Dear colleague,

A tungsten growth rate that passes through a maximum as you raise the silane pressure does not exclude an Eley--Rideal step, even when silane also blocks sites. At fixed WF$_6$ pressure, and if the other premises below hold, it excludes a narrower statement, namely that the adsorbed tungsten species stays in equilibrium with the gas. I derive both rate laws below, so that you can see which premise the maximum tests.

\textbf{Premises.} Call WF$_6$ the gas A and silane the gas B. Their partial pressures $P_A$ and $P_B$ are taken at the growing surface, and the temperature $T$ is uniform and fixed. The model rests on four premises.

\begin{enumerate}
\item The surface consists of identical sites. Each is empty, holds one A, or holds one B, with probabilities $\theta_0$, $\theta_A$ and $\theta_B$. The rates at a site do not depend on its neighbours.
\item The fragments of one WF$_6$ molecule stay together on one site and count as one adsorbed A. An empty site gains an A at the rate $k_A^+P_A$. An adsorbed A recombines and leaves as WF$_6$ at the rate $k_A^-$.
\item An empty site gains a silane molecule at the rate $k_B^+P_B$, and adsorbed silane leaves intact at the rate $k_B^-$. Adsorbed silane does not react. It merely blocks its site.
\item Silane from the gas strikes an adsorbed A and reacts with it at the rate $kP_B$. The later steps that strip the remaining fluorine are so fast that their intermediates occupy no sites. Each event leaves one tungsten atom in the film and one empty site with the same rate constants as before. No other channel deposits tungsten, and the gaseous products do not adsorb.
\end{enumerate}

The constant $k$ follows from the impingement rate. For an ideal gas at temperature $T$ with molecular mass $m_B$, the Hertz--Knudsen flux is $P_B/\sqrt{2\pi m_Bk_BT}$, where $k_B$ without a superscript is Boltzmann's constant. If a site has the area $a_s$ and a strike on A reacts with probability $\gamma$, then
\begin{equation}
k=\frac{\gamma a_s}{\sqrt{2\pi m_Bk_BT}} .
\label{k}
\end{equation}

\textbf{Site balances.} The premises give
\begin{equation}
\frac{d\theta_A}{dt}=k_A^+P_A\theta_0-k_A^-\theta_A-kP_B\theta_A,
\qquad
\frac{d\theta_B}{dt}=k_B^+P_B\theta_0-k_B^-\theta_B,
\label{bal}
\end{equation}
together with $\theta_0+\theta_A+\theta_B=1$. I use the abbreviations
\begin{equation}
K_A=\frac{k_A^+}{k_A^-},\qquad K_B=\frac{k_B^+}{k_B^-},\qquad \kappa=\frac{k}{k_A^-}.
\label{def}
\end{equation}
All three are inverse pressures. The product $\kappa P_B$ compares the two ways in which an adsorbed A can disappear: reaction in the numerator, desorption in the denominator.

In steady state both derivatives vanish. The second balance gives
\begin{equation}
\theta_B=K_BP_B\,\theta_0 .
\label{tb}
\end{equation}
Adsorbed silane is therefore in equilibrium with the gas whatever the growth rate, because it has one way in and the reverse way out. Adsorbed A has a second way out, and its balance gives
\begin{equation}
\theta_A=\frac{k_A^+P_A}{k_A^-+kP_B}\,\theta_0=\frac{K_AP_A}{1+\kappa P_B}\,\theta_0 .
\label{ta}
\end{equation}
Insert both into the sum of the probabilities:
\begin{equation}
\theta_0\left[1+K_BP_B+\frac{K_AP_A}{1+\kappa P_B}\right]=1 .
\end{equation}
Multiplication by $1+\kappa P_B$ then yields
\begin{equation}
\theta_0=\frac{1+\kappa P_B}{D},\qquad \theta_A=\frac{K_AP_A}{D},\qquad
D=(1+\kappa P_B)(1+K_BP_B)+K_AP_A .
\label{cov}
\end{equation}
The rate $R$, counted in events per site and time, is $kP_B\theta_A$:
\begin{equation}
R=\frac{kK_AP_AP_B}{(1+\kappa P_B)(1+K_BP_B)+K_AP_A}.
\label{full}
\end{equation}

\textbf{The equilibrated law.} Let adsorption and desorption of A become fast together, so that $k_A^-\to\infty$ while $K_A$, $K_B$ and $k$ stay fixed. Then $\kappa\to0$, and the rate becomes
\begin{equation}
R_{\rm eq}=\frac{kK_AP_AP_B}{1+K_AP_A+K_BP_B}.
\label{eq}
\end{equation}
This is the Eley--Rideal law with competitive adsorption of the gas-phase partner and with A in equilibrium. Dividing (\ref{eq}) by (\ref{full}) shows what the extra premise costs:
\begin{equation}
\frac{R_{\rm eq}}{R}-1=\kappa P_B\,\frac{1+K_BP_B}{1+K_AP_A+K_BP_B}\le\kappa P_B .
\label{err}
\end{equation}
The inequality holds because the fraction does not exceed one. A small $\kappa P_B$ is thus sufficient for the equilibrated law. At fixed $\kappa>0$ this condition fails once $P_B$ is large enough, which is the region where one would look for saturation in silane.

The slopes of the equilibrated law follow from the quotient rule. With $D_0=1+K_AP_A+K_BP_B$,
\begin{equation}
\frac{\partial R_{\rm eq}}{\partial P_A}=\frac{kK_AP_B(1+K_BP_B)}{D_0^2},
\qquad
\frac{\partial R_{\rm eq}}{\partial P_B}=\frac{kK_AP_A(1+K_AP_A)}{D_0^2}.
\label{slopes}
\end{equation}
Both are positive at positive pressures. The limits, each taken with the other pressure fixed, are
\begin{equation}
R_{\rm eq}\to kP_B\quad(P_A\to\infty),
\qquad
R_{\rm eq}\to\frac{kK_AP_A}{K_B}\quad(P_B\to\infty).
\label{plateaus}
\end{equation}
In the first limit A covers the surface and the strikes set the rate. In the second, silane displaces A in proportion to $1/P_B$ while the strikes grow in proportion to $P_B$. The two factors cancel and leave a plateau. So blocking by silane does not by itself produce a maximum in this law.

\textbf{The maximum in silane pressure.} Return to the full law (\ref{full}) and keep $\kappa$ and $K_B$ positive. At fixed $P_A$ its slope is
\begin{equation}
\frac{\partial R}{\partial P_B}=\frac{kK_AP_A\left(1+K_AP_A-\kappa K_BP_B^2\right)}{D^2}.
\label{dB}
\end{equation}
The bracket is positive at low $P_B$ and changes sign once. The rate therefore has a single maximum, at
\begin{equation}
P_B^*=\sqrt{\frac{1+K_AP_A}{\kappa K_B}} .
\label{pstar}
\end{equation}
For the height, write the denominator as $D=1+K_AP_A+(\kappa+K_B)P_B+\kappa K_BP_B^2$ and divide it by $P_B$. At $P_B^*$ the first and last terms of $D/P_B$ are equal, each being $\sqrt{\kappa K_B(1+K_AP_A)}$. Hence
\begin{equation}
R_{\max}=\frac{kK_AP_A}{K_B+\kappa+2\sqrt{\kappa K_B(1+K_AP_A)}} .
\label{rmax}
\end{equation}

As $P_B\to\infty$, the rate falls as
\begin{equation}
R\to\frac{kK_AP_A}{\kappa K_BP_B}=\frac{k_A^+P_A}{K_BP_B}.
\label{tail}
\end{equation}
The reaction constant $k$ has dropped out. Nearly every adsorbed A is now consumed before it can desorb, so growth runs at the rate at which WF$_6$ finds empty sites. Silane leaves a fraction close to $1/(K_BP_B)$ of the sites empty. Further strikes cannot compensate for this loss, because they find no more A to convert.

One dimensionless number tells you whether the plateau of the equilibrated law precedes the fall:
\begin{equation}
\Lambda=\frac{\kappa(1+K_AP_A)}{K_B},
\qquad
\kappa P_B^*=\sqrt{\Lambda},
\qquad
\frac{K_BP_B^*}{1+K_AP_A}=\frac{1}{\sqrt{\Lambda}} .
\label{lambda}
\end{equation}
The plateau of the equilibrated law needs $K_BP_B\gg1+K_AP_A$, so that silane dominates the blocking, and $\kappa P_B\ll1$, so that A stays equilibrated. Both conditions can be met together if $\Lambda\ll1$. The maximum then lies in the middle of the plateau on a logarithmic pressure axis. Since $\kappa/K_B\le\Lambda$, equation (\ref{rmax}) tends to the plateau value $kK_AP_A/K_B$ as $\Lambda\to0$.

\textbf{The other pressure scans.} At fixed $P_B$ the full law has the slope
\begin{equation}
\frac{\partial R}{\partial P_A}=\frac{kK_AP_B(1+\kappa P_B)(1+K_BP_B)}{D^2}>0,
\label{dA}
\end{equation}
and it saturates at $kP_B$. A maximum in WF$_6$ pressure at fixed silane pressure therefore contradicts the four premises, with or without equilibrium of A.

Next, raise the total pressure $P$ at fixed composition, with $P_A=fP$, $P_B=(1-f)P$ and $0<f<1$. The full law becomes
\begin{equation}
R=\frac{c\,P^2}{1+sP+tP^2},\qquad \frac{dR}{dP}=\frac{c\,P(2+sP)}{(1+sP+tP^2)^2}>0,
\label{tot}
\end{equation}
with $c=kK_Af(1-f)$, $s=K_Af+(K_B+\kappa)(1-f)$ and $t=\kappa K_B(1-f)^2$. There is no maximum. For $\kappa=0$ the rate grows without bound, in proportion to $P$ at high pressure. For $\kappa>0$ it saturates at $c/t$. Saturation in each partial pressure separately is thus not saturation in the total pressure.

Finally, hold $P$ fixed and vary the composition $f$. Even the equilibrated law then has a maximum, since the rate vanishes when either gas is absent. With $u=1+K_BP$ and $v=1+K_AP$ the denominator of (\ref{eq}) is $u(1-f)+vf$, so that
\begin{equation}
R_{\rm eq}=\frac{kK_AP^2}{u/f+v/(1-f)} .
\label{comp}
\end{equation}
The sum in the denominator is convex in $f$. Its derivative, $-u/f^2+v/(1-f)^2$, vanishes at
\begin{equation}
f^*=\frac{\sqrt u}{\sqrt u+\sqrt v},
\qquad
R_{\rm eq}(f^*)=\frac{kK_AP^2}{(\sqrt u+\sqrt v)^2}.
\label{fstar}
\end{equation}
If you trade silane against WF$_6$ at constant total pressure, the resulting maximum says nothing against equilibrium of A. To test that premise, hold $P_A$ fixed and replace an inert carrier gas by silane.

\textbf{How to plot the data.} Inverting (\ref{full}) gives
\begin{equation}
\frac{P_AP_B}{R}=\frac{1}{kK_A}\left[1+K_AP_A+(K_B+\kappa)P_B+\kappa K_BP_B^2\right].
\label{plot}
\end{equation}
Against $P_A$ at fixed $P_B$ this is a straight line of slope $1/k$. Against $P_B$ at fixed $P_A$ it is a parabola, and its curvature measures $\kappa K_B$. A straight line there means that $\kappa$ or $K_B$ is zero, but it does not tell you which.

The reason is that $\kappa$ and $K_B$ enter (\ref{plot}) symmetrically. Exchange their values while $k$ and $K_A$ stay fixed, and each steady rate is unchanged. With $K_B=0$ and $\kappa>0$, for example, silane blocks nothing, yet the rate still levels off in $P_B$ because the supply of A limits it. A plateau in silane pressure is therefore no proof of site blocking. Steady growth rates yield the pair of values, and a separate measurement of $k_A^-$ or of the silane coverage must assign them.

\textbf{A numerical illustration.} Take a model surface for tungsten deposition at 600 K with a fixed WF$_6$ pressure of 2 Pa. The silane mass is 32.117 amu. The following parameters are assumed: a site area $a_s$ of 0.1 nm$^2$, a reaction probability $\gamma$ of 0.001, adsorption constants $K_A$ of 0.5 Pa$^{-1}$ and $K_B$ of 0.2 Pa$^{-1}$, and a desorption rate $k_A^-$ of 100 s$^{-1}$. I also assume that the film advances by $h$ = 0.2 nm when each site has delivered one atom, so that the growth rate is $G=hR$. The results belong to this model.

Equation (\ref{k}) gives $k$ = 1.90 Pa$^{-1}$\,s$^{-1}$, and hence $\kappa$ = 0.0190 Pa$^{-1}$ and $\Lambda$ = 0.190. The two laws then predict these growth rates:

\begin{center}
\begin{tabular}{ccc}
\hline
$P_B$ (Pa) & $hR_{\rm eq}$ (nm/s) & $hR$ (nm/s)\\
\hline
2 & 0.316 & 0.309\\
10 & 0.949 & 0.831\\
25 & 1.36 & 0.964\\
100 & 1.73 & 0.614\\
\hline
\end{tabular}
\end{center}

The equilibrated law rises down the whole column, towards its plateau of 1.90 nm/s. The full law peaks at $P_B^*$ = 23.0 Pa with 0.965 nm/s and then falls. At 100 Pa of silane the equilibrated law overstates the model's growth rate by a factor of 2.81. Both columns describe the same Eley--Rideal step with the same blocking by silane. They differ in whether adsorbed WF$_6$ has time to equilibrate before silane reacts with it, and that is what a maximum in your silane scan at fixed $P_A$ would test if the other premises hold.

The growth rate $G$ is plotted here against the silane pressure $P_B$ at 600 K and a fixed WF$_6$ pressure of 2 Pa, for the equilibrated law and for the full law with two desorption rates $k_A^-$, while $k$, $K_A$ and $K_B$ keep the values above. At $k_A^-$ = 100 s$^{-1}$ the full law turns over far below the plateau. At 1 × 10⁴ s$^{-1}$ it follows the equilibrated law almost to the plateau before it falls.

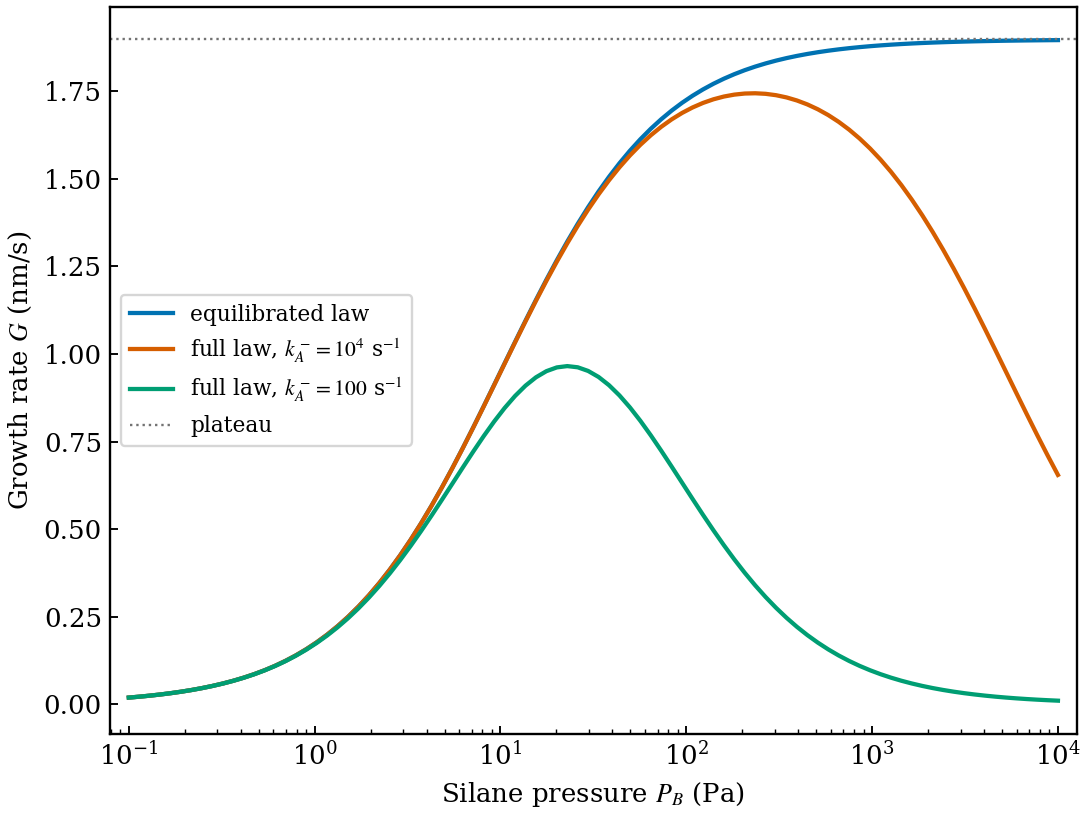

